# Pairs from the vacuum, counted like decaying nuclei

Put a Geiger counter beside a weak, long-lived source. If $\lambda$ decays are expected in a minute, the chance of none is $P_0=e^{-\lambda}$ and the chance of exactly one is $P_1=\lambda e^{-\lambda}$. So the mean count, $-\ln P_0$ and $P_1/P_0$ are all the same number.

A constant electric field $E$ can create electron–positron pairs from the vacuum. Here the "nuclei" are modes: states of definite momentum and spin. Each acts independently and yields one pair, with probability $n$, or none. The exclusion principle forbids a second, just as a nucleus cannot decay twice.

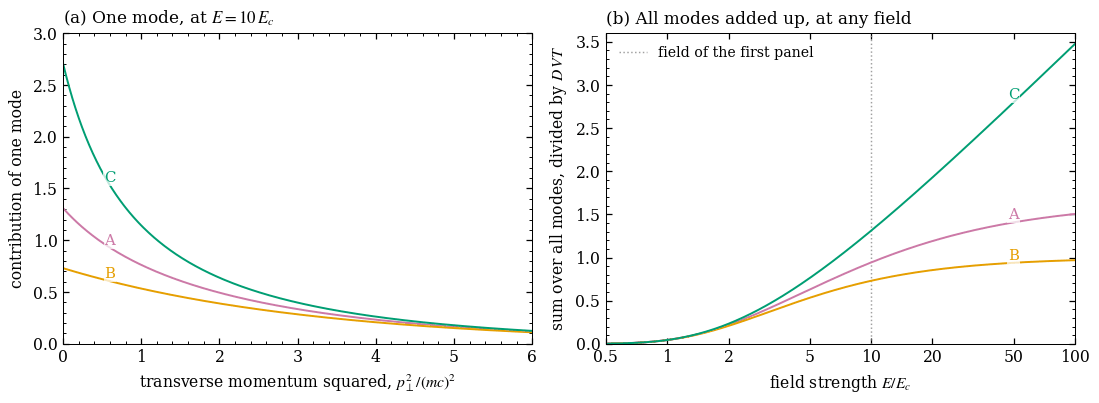

## One mode: a nucleus watched for a long time

In panel (a) the field is ten times the critical field $E_c=m^2c^3/(e\hbar)$, with $m$ the electron mass. Curve B is $n$, the mode's mean number of pairs. Read its height at zero transverse momentum $p_\perp$ and subtract it from one: just over a quarter is left for "no pair". A nucleus with that chance of survival has been watched for nearly two half-lives.

The three Poisson numbers now separate. Curve C is $n/(1-n)$, the mode's share of $P_1/P_0$, and it starts at odds of nearly three to one. Curve A is $-\ln(1-n)$, its share of $-\ln P_0$. Towards the right, $n$ becomes small and the curves draw together: the weak source returns.

## All modes: a gap in an exponent

Panel (b) adds up the modes for a field of volume $V$ and duration $T$. The sums are divided by $D\,VT$, where $D$ grows as $E^2$, so the flattening of B does not mean that pair production stops growing.

Follow the curves leftwards until your eye can no longer separate them. If you stop near $2E_c$, even the most favourable mode, at $p_\perp=0$, has only

$$n=e^{-\pi E_c/E}=e^{-\pi/2}\approx0.21.$$

From here down, the three numbers agree to within about 12%.

The chance of no pair is a stricter test, because the gap between A and B sits in an exponent:

$$\frac{P_0}{P_0^{\text{Poisson}}}=e^{-(A-B)\,D\,VT},$$

where the Poisson value belongs to the same mean count. Take $D\,VT=100$. At the dotted line, a gap of about 0.2 makes an empty outcome rarer by roughly nine powers of ten. At $2E_c$, a gap of 0.012, too small to see, still makes it three times rarer. A larger $D\,VT$ magnifies any gap further.

These sums hold for a field kept fixed long enough for its switching on and off not to matter. They leave out its weakening by the new charges and photon exchange between them.

Independence and the one-event limit carry over from nuclei to modes. What changes is the size of each chance, and Poisson's single $\lambda$ needs that chance to be small.